# Effective charge-transition level of a hydrogen bridge with two positive conformers

## 1. Statement

A defect has neutral conformers $i$ and positive conformers $j$, all in equilibrium at temperature $T$. The Fermi level at which the total neutral and total positive occupancies are equal is

$$
E_{\rm eff}=-k_BT\ln\sum_i g_i\,e^{-E_i^0/k_BT}+k_BT\ln\sum_j g_j\,e^{-E_j^+/k_BT}.
$$

- $E_i^0$: formation energy of neutral conformer $i$.
- $E_j^+$: formation energy of positive conformer $j$, evaluated at $E_F=0$.
- $g$: number of degenerate microstates of a conformer.

The plan: solve a model with one neutral and two positive conformers by direct counting, then compare it with this formula.

## 2. Premises and conventions

**Reservoir.** The defect sits in a gate oxide and exchanges electrons with the silicon. $E_F$ is the Fermi level of the silicon, measured from its valence-band edge at the oxide interface. Until Section 8 the electrostatic potential at the defect equals that at the interface.

**Charge convention.** Making the defect positive places one electron in the reservoir at free-energy cost $E_F$. So the formation energies at Fermi level $E_F$ are

$$
\text{neutral: } E_i^0,\qquad \text{positive: } E_j^+ + E_F .
$$

**Atoms.** All conformers contain the same atoms. The atomic chemical potentials add the same constant to every energy and cancel in $E_{\rm eff}$.

**Vibrations.** The vibrational partition function is assumed equal for all conformers. It then cancels as well.

**Charge states.** The model contains the neutral and the singly positive state.

**Equilibrium.** The waiting time is long enough for all conformers to reach their equilibrium populations.

## 3. The model

The hydrogen bridge is a hydrogen atom in place of a bridging oxygen, between two silicon atoms. Each silicon contributes one electron and the hydrogen contributes one. The neutral bridge thus has three electrons and the positive bridge has two.

Assumed spin states: a doublet for the neutral conformer, a singlet for each positive conformer. The energies below are also assumed; the numerical results belong to this model.

| Conformer | Charge | $g$ | Energy at $E_F=0$ (eV) |
|---|---:|---:|---:|
| N | 0 | 2 | $E_N$ = 1.00 |
| A | +1 | 1 | $E_A$ = 0.60 |
| B | +1 | 1 | $E_B$ = 0.63 |

There are four microstates: two for N, one for A, one for B.

Define the energy differences

$$
\varepsilon_A=E_N-E_A,\qquad \varepsilon_B=E_N-E_B,\qquad \Delta=E_B-E_A=\varepsilon_A-\varepsilon_B>0 .
$$

## 4. Solution by direct counting

Write $\beta=1/k_BT$. The Boltzmann weights are

$$
w_N=2e^{-\beta E_N},\qquad w_A=e^{-\beta(E_A+E_F)},\qquad w_B=e^{-\beta(E_B+E_F)} .
$$

The ratio of positive to neutral occupancy is

$$
\frac{P_+}{P_0}=\frac{w_A+w_B}{w_N}
=\frac{e^{\beta\varepsilon_A}+e^{\beta\varepsilon_B}}{2}\,e^{-\beta E_F}.
$$

It decreases strictly with $E_F$, so it equals one at a single Fermi level:

$$
E_{\rm eff}=k_BT\ln\frac{e^{\beta\varepsilon_A}+e^{\beta\varepsilon_B}}{2}.
$$

Take the factor $e^{\beta(\varepsilon_A+\varepsilon_B)/2}$ out of the sum. What remains is a hyperbolic cosine:

$$
\boxed{E_{\rm eff}=\frac{\varepsilon_A+\varepsilon_B}{2}+k_BT\ln\cosh\frac{\Delta}{2k_BT}}
$$

Insert this into $P_+/P_0$ and use $P_++P_0=1$:

$$
P_+=\frac{1}{1+e^{(E_F-E_{\rm eff})/k_BT}} .
$$

The two positive conformers together give one Fermi-type step, centred at $E_{\rm eff}$. They do not give two steps.

Within the positive charge state the shares are

$$
p_A=\frac{1}{1+e^{-\beta\Delta}},\qquad p_B=\frac{1}{1+e^{\beta\Delta}} .
$$

$E_F$ cancels here: it shifts A and B equally.

## 5. Comparison with the general statement

For any finite set of conformers, let

$$
Z_0=\sum_i g_i e^{-\beta E_i^0},\qquad Z_+=\sum_j g_j e^{-\beta E_j^+}.
$$

The total weights are $Z_0$ and $e^{-\beta E_F}Z_+$. Setting them equal gives $e^{\beta E_{\rm eff}}=Z_+/Z_0$, which is the formula of Section 1.

For the bridge,

$$
-k_BT\ln Z_0=E_N-k_BT\ln2,
$$

$$
k_BT\ln Z_+=-\frac{E_A+E_B}{2}+k_BT\ln\!\left(2\cosh\frac{\Delta}{2k_BT}\right).
$$

In the sum, the $\ln2$ of the spin doublet cancels the $\ln2$ of the conformer pair. The boxed result follows.

**Numbers at 300 K.**

| Quantity | Value |
|---|---:|
| $k_BT$ | 25.9 meV |
| $\varepsilon_A$ | 0.400 eV |
| $\varepsilon_B$ | 0.370 eV |
| $E_{\rm eff}$, boxed result | 0.38913 eV |
| $E_{\rm eff}$, general formula | 0.38913 eV |
| $p_A$ | 0.761 |
| $p_B$ | 0.239 |

**Occupancies around the level.**

| $E_F$ | N | A | B |
|---|---:|---:|---:|
| $E_{\rm eff}-2k_BT$ | 0.119 | 0.671 | 0.210 |
| $E_{\rm eff}$ | 0.500 | 0.381 | 0.119 |
| $E_{\rm eff}+2k_BT$ | 0.881 | 0.0908 | 0.0284 |

In the middle row N holds one half, and A and B share the other half.

## 6. Pair levels and the effective level

Compare N with one positive conformer at a time. Equal occupancy of N and A, or of N and B, occurs at

$$
\lambda_A=\varepsilon_A-k_BT\ln2,\qquad \lambda_B=\varepsilon_B-k_BT\ln2 .
$$

The result of Section 4 then reads

$$
e^{\beta E_{\rm eff}}=e^{\beta\lambda_A}+e^{\beta\lambda_B}.
$$

Both terms are positive, so $E_{\rm eff}$ lies above both pair levels. In the model $\lambda_A$ = 0.382 eV and $\lambda_B$ = 0.352 eV.

**One conformer as gateway.** Let B alone exchange charge with the silicon, and let A be reached through B:

$$
N\rightleftharpoons B\rightleftharpoons A .
$$

Let the forward rates be $c$ for $N\to B$ and $r$ for $B\to A$. Detailed balance fixes the reverse rates as $c\,w_N/w_B$ and $r\,w_B/w_A$.

In the steady state the net flow through the link N–B vanishes, because N has no other link. The net flow through B–A then vanishes too. Hence

$$
P_N:P_B:P_A=w_N:w_B:w_A .
$$

The rates $c$ and $r$ drop out, and $E_{\rm eff}$ is unchanged. The gateway's pair level lies below it by

$$
E_{\rm eff}-\lambda_B=k_BT\ln\!\left(1+e^{\beta\Delta}\right)=-k_BT\ln p_B ,
$$

which is 37.0 meV here. For $\lambda_B<E_F<E_{\rm eff}$, B is less occupied than N, yet the defect is positive with probability above one half. Conformer A supplies the difference.

Between $\lambda_B$ and $E_{\rm eff}$ the curve of N runs above that of B but below the total positive occupancy $P_+$, which it meets only at $E_{\rm eff}$. Plotted are the equilibrium occupancies against $E_F$ at 300 K and zero oxide potential, with $E_N$ = 1.00 eV, $E_A$ = 0.60 eV and $E_B$ = 0.63 eV.

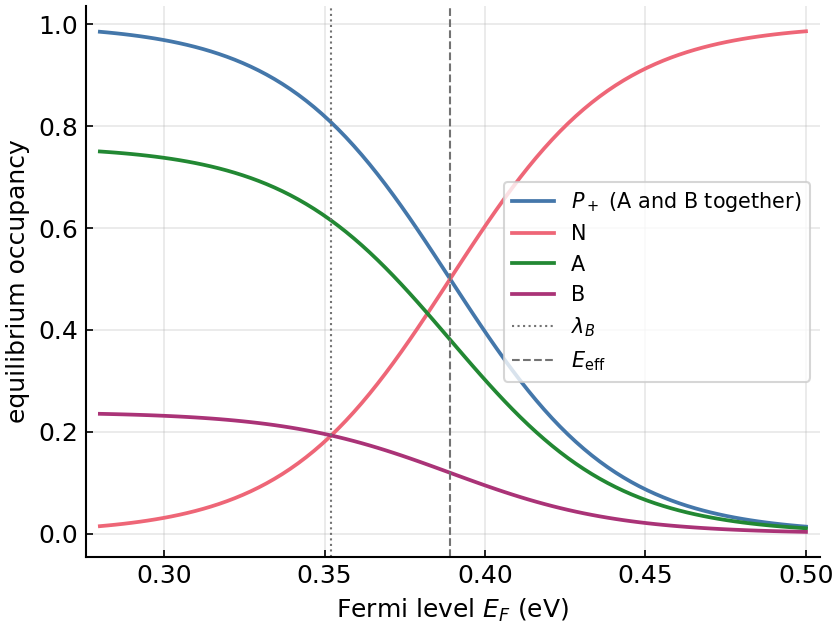

## 7. Temperature dependence

Hold $E_N$, $E_A$ and $E_B$ fixed. Since $0\le\ln\cosh z\le z$ for $z\ge0$,

$$
\frac{\varepsilon_A+\varepsilon_B}{2}\le E_{\rm eff}\le\varepsilon_A .
$$

The limits are

$$
T\to0:\ E_{\rm eff}\to\varepsilon_A,\qquad
T\to\infty:\ E_{\rm eff}\to\frac{\varepsilon_A+\varepsilon_B}{2}.
$$

Differentiation gives

$$
\frac{dE_{\rm eff}}{dT}=S_+-S_0,
$$

$$
S_+=-k_B(p_A\ln p_A+p_B\ln p_B),\qquad S_0=k_B\ln2 .
$$

The entropy of two shares is at most $k_B\ln2$, reached at $p_A=p_B$. For $\Delta>0$ the shares differ at every finite temperature, so the level falls on heating. At 300 K the slope is −0.0124 meV/K.

## 8. Shift by the oxide potential

Let $\phi$ be the potential at the defect minus that at the silicon interface, equal for all conformers. With elementary charge $e>0$, each positive energy becomes $E_j^++e\phi$; the neutral energy is unchanged. Then $Z_+$ gains the factor $e^{-\beta e\phi}$, and

$$
E_{\rm eff}(\phi)=E_{\rm eff}(0)-e\phi .
$$

Take an oxide of thickness $t$ with a uniform field. The potential at the gate side minus that at the silicon side is $V_{\rm ox}$. At distance $x$ from the silicon,

$$
\phi=V_{\rm ox}\,\frac{x}{t}.
$$

Assumed values: $t$ = 2.0 nm, $x$ = 1.0 nm, $V_{\rm ox}$ = −0.40 V, and $E_F$ held at 0.50 eV.

| Oxide drop | $E_{\rm eff}$ (eV) | $P_+$ |
|---|---:|---:|
| zero | 0.389 | 0.0135 |
| $V_{\rm ox}$ | 0.589 | 0.969 |

The negative drop raises the level past the Fermi level. The equilibrium charge state changes from mostly neutral to mostly positive. This is the charging step by which the model defect contributes to bias-temperature instability.

## 9. Exercises

**1.** Add a second neutral conformer with $g=2$, at an assumed energy $\delta$ = 0.05 eV above N. Find the new level at 300 K and $\phi=0$.

*Solution.* $Z_0$ is multiplied by $1+e^{-\beta\delta}$. Therefore

$$
E_{\rm eff}'=E_{\rm eff}-k_BT\ln(1+e^{-\beta\delta}) .
$$

The level falls by 3.49 meV to 0.3856 eV. An added neutral conformer favours the neutral charge state.

**2.** Return to one neutral conformer, and omit its spin degeneracy by setting $g_N=1$. Find the error in $E_{\rm eff}$.

*Solution.* $Z_0$ is halved, so the computed level is too high by $k_BT\ln2$ = 17.9 meV.